# Buoyancy in similarity flow over an infinite disc

**Conventions and premises.** The flow is steady and axisymmetric. The axial coordinate $z$ runs from the disc, $z=0$, into the gas, and $r$ is the distance from the axis. The velocity components along $r,\theta,z$ are $u,v,w$. Gravity is normal to the disc, with component $g_z=+g$ for a disc that faces down (inverted) and $g_z=-g$ for a disc that faces up (upright), where $g>0$. A prime means $d/dz$. The gas is Newtonian with viscosity $\mu$ and second viscosity $\lambda$.

The low-Mach-number form is used: density follows from temperature at a constant reference pressure $p_0$, $\rho=p_0m/(k_BT)$ with molecular mass $m$, while $p$ denotes the small departure from $p_0$ that enters the momentum equation. Material properties depend on $T$ alone. Pressure work and viscous heating are left out of the energy equation.

## Problem 1. Forces in the similarity form

Take
$$u=rU(z),\quad v=rV(z),\quad w=W(z),\quad T=T(z).$$
Find the continuity equation and the three momentum equations.

**Solution.** Since $T=T(z)$, also $\rho=\rho(z)$, $\mu=\mu(z)$ and $\lambda=\lambda(z)$. Continuity, $\frac1r\partial_r(r\rho u)+\partial_z(\rho w)=0$, becomes
$$2\rho U+(\rho W)'=0. \tag{1}$$

The radial acceleration is
$$u\,\partial_ru+w\,\partial_zu-\frac{v^2}{r}=r\,(U^2+WU'-V^2).$$
The divergence of the velocity is $2U+W'$, so the viscous stresses are
$$\tau_{rr}=\tau_{\theta\theta}=2\mu U+\lambda(2U+W'),\quad \tau_{rz}=r\mu U',\quad \tau_{zz}=2\mu W'+\lambda(2U+W').$$
The radial viscous force is $\frac1r\partial_r(r\tau_{rr})-\tau_{\theta\theta}/r+\partial_z\tau_{rz}$. Its first two terms cancel, because $\tau_{rr}$ does not depend on $r$ and equals $\tau_{\theta\theta}$. What remains is $r(\mu U')'$. Hence
$$\partial_rp=r\left[(\mu U')'-\rho(U^2+WU'-V^2)\right]. \tag{2}$$

In the azimuthal direction there is no pressure gradient. The acceleration is $r(2UV+WV')$ and the viscous force is $r(\mu V')'$, so
$$\rho(2UV+WV')=(\mu V')'. \tag{3}$$

In the axial direction $\frac1r\partial_r(r\tau_{rz})=2\mu U'$, and
$$\partial_zp=\rho g_z-\rho WW'+2\mu U'+\left[2\mu W'+\lambda(2U+W')\right]'. \tag{4}$$
Gravity stands in (4) and in none of the other three equations.

## Problem 2. The pressure takes up the weight

Show that (2) and (4) are compatible for a pressure of the form $p=-\tfrac12Ar^2+P(z)$ with constant $A$, and state where gravity has gone.

**Solution.** The right side of (4) depends on $z$ alone, so $\partial_r\partial_zp=0$. Write (2) as $\partial_rp=r f(z)$. Then $\partial_z\partial_rp=rf'(z)$ must vanish at every $r$, which makes $f$ a constant. Call it $-A$. Equation (2) becomes
$$\rho(U^2+WU'-V^2)=A+(\mu U')', \tag{5}$$
and integration over $r$ gives
$$p=-\tfrac12Ar^2+P(z),$$
where $P'$ is the right side of (4). The gravity part of $P$ is
$$P_g(z)=g_z\int_0^z\rho(\zeta)\,d\zeta .$$
It balances the body force at each height, whatever the profile $\rho(z)$. It has no radial gradient, so it exerts no force along the disc.

## Problem 3. The velocity is independent of gravity

A disc at uniform temperature $T_w$ rotates at angular velocity $\Omega$. A parallel inlet plane at $z=H$ delivers gas at temperature $T_{in}$ with prescribed speed $W_0$ towards the disc and no tangential velocity. Show that velocity and temperature do not depend on $g_z$. Extend the result to the deposition flux of a dilute precursor.

**Solution.** With specific heat $c_p$ and conductivity $k$, the energy equation is
$$\rho c_pWT'=(kT')'. \tag{6}$$
The boundary conditions are
$$U=0,\; V=\Omega,\; W=0,\; T=T_w\quad\text{at }z=0,$$
$$U=0,\; V=0,\; W=-W_0,\; T=T_{in}\quad\text{at }z=H.$$
Equations (1), (3), (5) and (6) have total order seven. With the unknown constant $A$ they call for eight conditions, and eight are given. Neither the equations nor the conditions contain $g_z$. A set $(U,V,W,T,A)$ that solves the problem for $g_z=0$ therefore solves it for $g_z=+g$ and $g_z=-g$ as well. Equation (4) then yields $P$ by one integration and feeds nothing back.

Let the precursor have mass fraction $Y(z)$, uniform at the inlet, and diffusivity $D(T)$. Let ordinary diffusion be its sole diffusive transport, and let it be so dilute that it changes neither $\rho$ nor the condition $W(0)=0$. Then
$$\rho WY'=(\rho DY')',\qquad \rho DY'\big|_{0}=R_s(T_w,Y(0)),$$
with $R_s$ the mass consumed per area and time. These relations contain neither $r$ nor $g_z$. A solution $Y(z)$ thus gives the same deposition flux at every radius, and it serves both orientations.

Heating still acts on the flow: $\rho(z)$ enters (1) and (5) through thermal expansion and inertia. What drops out is the weight of the gas.

## Problem 4. How buoyancy gets back in

Now let $\rho=\rho(r,z)$, with gravity still along $z$.

(a) Find the condition under which gravity changes the velocity field that belongs to a given density field.
(b) Show that a stationary sidewall can create this condition.
(c) Find the sign of the buoyancy force on a displaced parcel.

**Solution.** (a) Let $\mathbf a$ be the acceleration and $\mathbf f$ the viscous force per volume. Integrate $\rho\mathbf a-\mathbf f=-\nabla p+\rho\mathbf g$ around a closed loop in the gas. The pressure term vanishes:
$$\oint(\rho\mathbf a-\mathbf f)\cdot d\mathbf l=\oint\rho\,\mathbf g\cdot d\mathbf l\equiv\mathcal C. \tag{7}$$
For a rectangle with vertical sides at $r_1$ and $r_2$, the horizontal sides contribute nothing, and
$$|\mathcal C|=g\left|\int\left[\rho(r_2,z)-\rho(r_1,z)\right]dz\right| .$$
If $\rho$ depends on $z$ alone, $\mathcal C=0$ for each such loop. If a loop has $\mathcal C\neq0$, the left side of (7), which is fixed by velocity, density and viscosity, must differ from its value zero without gravity. The same velocity field then cannot serve both cases. A lateral density gradient is the way in.

(b) Suppose that a sidewall at $r=R_s$ bounds the gas and that $T$ nevertheless depends on $z$ alone. The energy equation reads $\rho c_p\,w(r,z)\,T'=(kT')'$. Where $T'\neq0$, it makes $w$ independent of $r$. No slip gives $w=0$ at the wall, hence $w=0$ across the whole section. This contradicts a net axial flow through that section. With such a flow, $T$ must vary with $r$, and so must $\rho$. Finite geometry thus brings in buoyancy through a radial density gradient.

(c) Displace a parcel from $z$ to $z+\xi$ at constant density, with small $\xi$. Its weight per volume is $\rho(z)g_z$. The gravity part of the surrounding pressure gradient supports $\rho(z+\xi)g_z$. The net force per volume along $z$ is
$$F=\left[\rho(z)-\rho(z+\xi)\right]g_z\simeq-g_z\rho'\xi. \tag{8}$$
Next to a hot disc in cooler gas $\rho'>0$. For the inverted disc, $g_z=+g$, the force is restoring. For the upright disc, $g_z=-g$, it points along the displacement and does positive work on it. A disturbance with axial displacement $\xi$ changes the density at fixed height to $\rho-\rho'\xi$ to first order. If $\xi$ varies along the disc where $\rho'\neq0$, this creates a lateral density gradient, so gravity acts on the disturbance even though gravity is absent from the undisturbed similarity velocity.

## Problem 5. Inverted wafer facing an upward stagnation flow: velocity

A non-rotating hot wafer faces down. It is modelled as part of an unbounded plane at uniform temperature. Gas rises towards it from a parallel showerhead. The data are:

| Quantity | Value |
|---|---|
| reference pressure $p_0$ | 500 Pa |
| wafer temperature $T_w$ | 900 K |
| inlet temperature $T_{in}$ | 300 K |
| gap $H$ | 20 mm |
| inlet speed $W_0$ | 10 mm/s |
| molecular mass $m$ | 28 amu |
| gravity $g$ | 9.81 m/s² |

The model gas has an assumed constant viscosity $\mu=$ 3 × 10⁻⁵ Pa s, an assumed Prandtl number $\mathrm{Pr}=$ 0.7 and a constant conductivity. Find the velocity field in the limit of small Reynolds number $\mathrm{Re}=\rho_{in}W_0H/\mu$ and small Péclet number $\mathrm{Pe}=\mathrm{Re}\,\mathrm{Pr}$, where $\rho_{in}$ is the inlet density. Compare it with what a buoyancy estimate suggests.

**Solution.** The inlet density is 0.00561 kg/m³, which gives $\mathrm{Re}=$ 0.0374 and $\mathrm{Pe}=$ 0.0262. To leading order, inertia and convected heat drop out of (5) and (6).

*Temperature.* With $s=z/H$ and $\theta=T_w/T_{in}$, equation (6) gives a linear profile:
$$\frac{T}{T_{in}}=y(s)=\theta-(\theta-1)s,\qquad \rho=\frac{\rho_{in}}{y(s)} .$$

*Radial flow.* Equation (5) reduces to $\mu U''=-A$ with $U=0$ on both planes, so
$$U=\frac{AH^2}{2\mu}\,s(1-s).$$

*The constant $A$.* Integrate (1) across the gap with $W(0)=0$ and $W(H)=-W_0$:
$$\rho_{in}W_0=2\int_0^H\rho U\,dz=\rho_{in}\frac{AH^3}{\mu}J,\qquad J=\int_0^1\frac{s(1-s)}{y(s)}\,ds .$$
With $y$ as the integration variable, $s=(\theta-y)/(\theta-1)$ and $1-s=(y-1)/(\theta-1)$. Therefore
$$J=\frac{1}{(\theta-1)^3}\int_1^\theta\frac{(\theta-y)(y-1)}{y}\,dy=\frac{\tfrac12(\theta^2-1)-\theta\ln\theta}{(\theta-1)^3}.$$
As $\theta\to1$, $J\to1/6$. The velocity field follows from
$$A=\frac{\mu W_0}{H^3J},\qquad U=\frac{W_0}{2HJ}\,s(1-s),\qquad W=-\frac{W_0\,y(s)}{J}\int_0^s\frac{q(1-q)}{y(q)}\,dq .$$

Here $J=$ 0.0880. At mid-gap and $r=$ 100 mm the outward speed is 71.0 mm/s. Thermal expansion makes it 1.89 times the value for $\theta=1$ at the same $W_0$. Since $U>0$ between the planes and $W<0$ for $0<s\le1$, the gas moves outward and towards the wafer throughout the gap: there is no recirculation.

The plot below shows the scaled profiles $UH/W_0$ and $-W/W_0$ across the gap for the heated wafer, $\theta=$ 3, and for uniform temperature, $\theta=1$, at the same $W_0$. Heating raises the outward flow by the same factor at every height and keeps its maximum at mid-gap. The axial speed of the heated gas first rises above its inlet value and then falls to zero at the wafer.

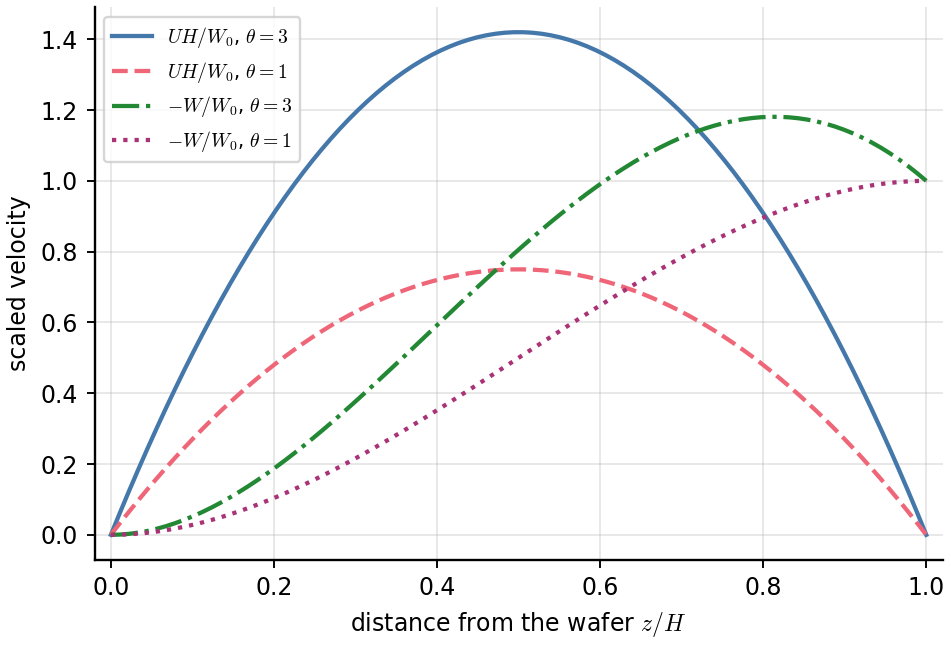

*The buoyancy estimate.* Weighing the density difference against viscous forces gives
$$\mathrm{Bu}=\frac{(\rho_{in}-\rho_w)gH^2}{\mu W_0}=\ 48.9,$$
where $\rho_w=\rho_{in}/\theta$. Taken alone, this number, greater than ten, would suggest a flow dominated by buoyancy. Yet $\mathrm{Bu}$ appears nowhere in $U$ or $W$. The result holds at any fixed $\mathrm{Bu}$ as $\mathrm{Re}$ and $\mathrm{Pe}$ tend to zero.

## Problem 6. Inverted wafer: pressure, edge and stratification

For the same model, with $\lambda=-\tfrac23\mu$, find $\Delta P=P(H)-P(0)$ for both orientations. Then find the loop force $\mathcal C$ if the heated plane ends and the gas beyond its edge has temperature $T_{in}$ at all heights. Finally, determine the sign of the parcel force under the inverted wafer.

**Solution.** *Pressure.* Without the inertia term, (4) integrates to
$$\Delta P=g_z\int_0^H\rho\,dz+\left[2\mu U+\tfrac43\mu(W'-U)\right]_0^H .$$
The function $U$ vanishes at both ends. Equation (1) gives $W'=-W\rho'/\rho$ there. This is zero at the wafer, where $W=0$, and $W_0(\theta-1)/H$ at the inlet. Hence
$$\Delta P=g_z\rho_{in}H\frac{\ln\theta}{\theta-1}+\frac{4\mu W_0(\theta-1)}{3H}.$$

| Orientation | $g_z$ | Gravity part (Pa) | Viscous part (Pa) | $\Delta P$ (Pa) |
|---|---|---|---|---|
| inverted | $+g$ | 6.05 × 10⁻⁴ | 4.00 × 10⁻⁵ | 6.45 × 10⁻⁴ |
| upright | $-g$ | −6.05 × 10⁻⁴ | 4.00 × 10⁻⁵ | −5.65 × 10⁻⁴ |

Turning the reactor over reverses the gravity part of the pressure. It leaves $A$, $U$, $W$ and $T$ as they were. For the inverted wafer, the sum of $\Delta P$ and the radial pressure drop $\tfrac12Ar^2$ out to $r=$ 100 mm is 5.55 × 10⁻⁶ of $p_0$, in keeping with a density computed at constant $p_0$.

*Edge.* Take a loop that runs down through the outer gas and up through the heated gap. Equation (7) gives
$$\mathcal C=g\int_0^H(\rho_{in}-\rho)\,dz=\rho_{in}gH\left(1-\frac{\ln\theta}{\theta-1}\right),$$
which is 4.96 × 10⁻⁴ Pa. The loop force is positive: it acts downward in the cold gas and upward in the hot gas. The pressure cannot cancel it, so the velocity near the edge must depend on gravity.

*Stratification.* Differentiating the density profile gives
$$\rho'=\frac{\rho_{in}(\theta-1)}{H\,y^2}>0$$
at every height. With $g_z=+g$, equation (8) gives a restoring force throughout the gap, so buoyancy does negative work on density-conserving displacements. The upright wafer has the same similarity velocity and the opposite sign of this work.

**Result.** Under the infinite-disc premises, the inverted wafer receives the same upward stagnation flow as it would without gravity. The weight of the gas appears in $P(z)$. Buoyancy acts on the motion once density varies along the wafer, whether through an edge, a sidewall or a disturbance.